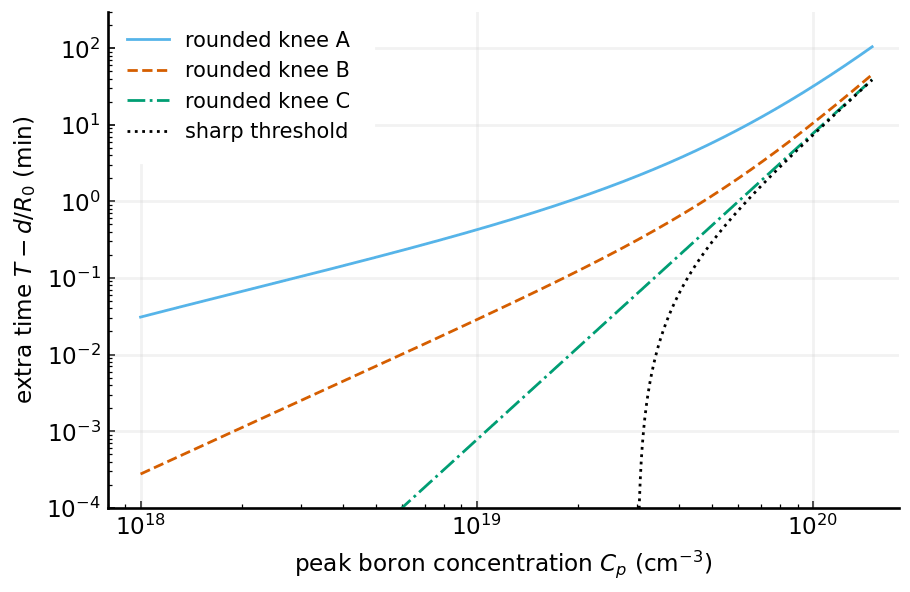

**Knee sharpness from etch delay.** The softness of the knee in the etch rate of boron-doped silicon in potassium hydroxide can be recovered from clearing times. In the model calculation shown, boron rises exponentially with depth, with growth length $L=0.25$ µm, from $10^{17}$ cm⁻³ at the open face to $C_p$ at a buried oxide. The rounded curves follow

$$R=R_0\left[1+(C/C_0)^a\right]^{-4/a},$$

where $R_0=1$ µm/min is the undoped rate, $C_0$ the threshold concentration and $a$ the knee parameter. The ordinate is the clearing time $T$ of a film of thickness $d$, less its undoped value $d/R_0$.

Well below threshold, $R_0/R-1\approx(4/a)(C/C_0)^a$. Integration through an exponential profile preserves the power, so the logarithmic slope at the lower left is $a$ itself. Between $10^{18}$ and $10^{19}$ cm⁻³, curve A climbs from about 0.03 to 0.4 min, a slope of 1.1. This belongs to $a=1$, slightly steepened by higher powers of $C/C_0$ and by the finite surface concentration. The decades climbed by the dashed curve over the same interval give its $a$ almost without correction.

Curve C is straight throughout, with $a=4$, and its height also yields the threshold. Its delay is very nearly $(L/4R_0)(C_p/C_0)^4$, which equals 1 min when $C_p/C_0=16^{1/4}=2$. Half the concentration at which C crosses 1 min is therefore $C_0$; the plunge of the dotted curve, the limit $a\to\infty$, marks the same value.

At the upper right the slope is no longer $a$, since every member of the family tends to the fourth power. At the end of the curves it is 3.1 for A, 3.7 for B and 4.0 for both C and the dotted curve: a soft knee still stands out, but sharp ones merge. The lower left, where $a$ is read directly, is harder to measure. At $10^{18}$ cm⁻³, curve B's delay is about 0.02 s in a clearing time of 35 s, so an error of one part in two thousand in $d/R_0$ would be as large as the delay itself.